# Choosing the direction of integration

A solid film retracts by surface diffusion. In the steady, small-slope model, its surface ahead of the edge obeys $u'''=u/L^3$, where $u$ is the height above the undisturbed film, $\xi$ the distance from the edge and $L$ a length set by diffusion and edge speed. The wanted solution oscillates inside an envelope $e^{-\xi/2L}$. The equation also allows $e^{\xi/L}$, which must be absent. Here a chosen amount of it is added to the exact solution; rounding and step errors are left out.

**Panel (a), dashed line.** It falls nearly eight decades over $12L$, or about 0.65 decade per $L$. That is a factor of $10^{0.65}\approx4.5$, matching $e^{1+1/2}$: the error grows while the envelope shrinks.

**Panel (a), ends of the two dotted lines.** The lower start is a thousand times cleaner. Read how much farther it gets before the error equals the envelope. Each further factor of a thousand buys only that same distance again.

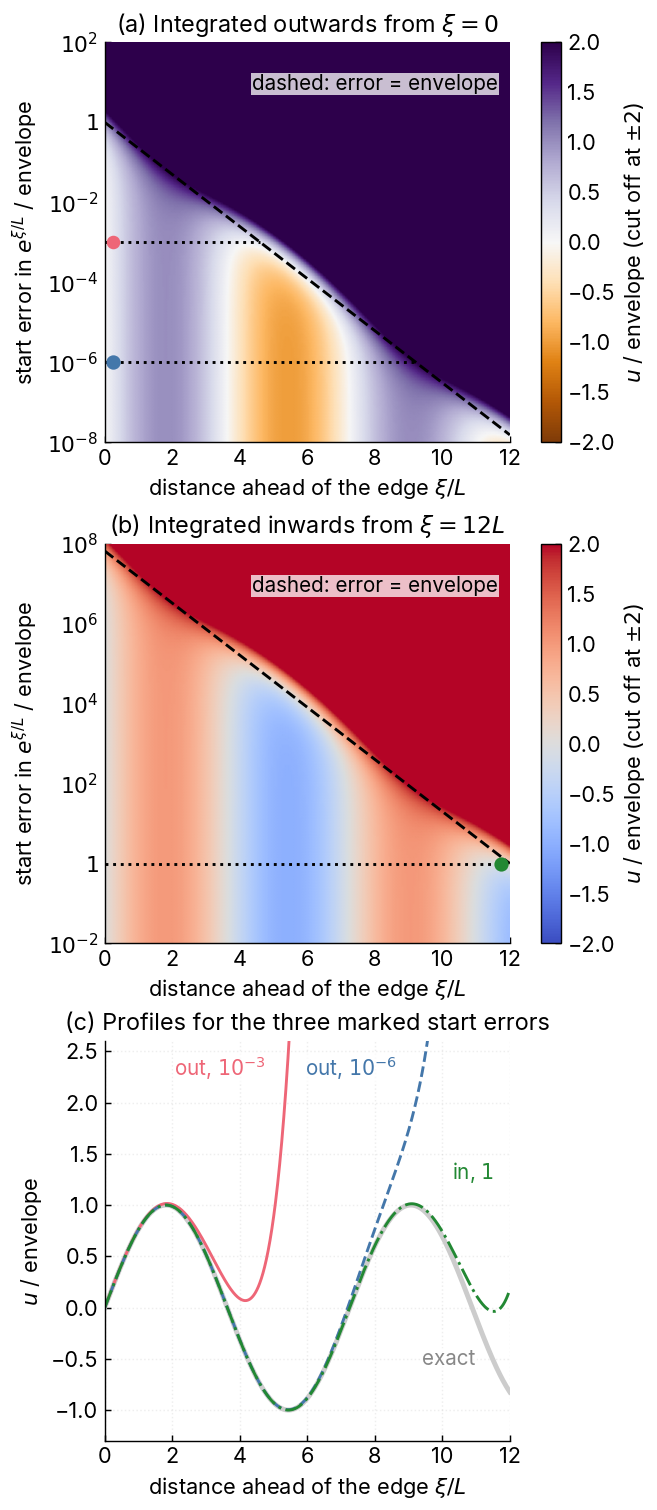

**Panel (c), the dip of the pink curve near $\xi=4L$.** Check which side of zero it stays on, then look at the grey curve beyond it. A start error of one part in a thousand has removed the valley, the place where the film is thinnest.

**Panel (c), right end of the green curve.** This run starts at $12L$ with an error as large as the envelope, and moves left. Now the factor of 4.5 per $L$ works in its favour: after $3L$ the error is $e^{-4.5}\approx1\,\%$ of the envelope, and green lies almost on grey.

**Panel (b), green dot.** To set the starting point, take the farthest $\xi$ you need and add a run-in. For an error of $10^{-3}$ from this crude start, the run-in is $\ln(1000)/1.5\approx4.6$ lengths $L$. It removes only the $e^{\xi/L}$ part. A wrong phase of the oscillation survives, because both oscillating solutions grow equally fast on the way in.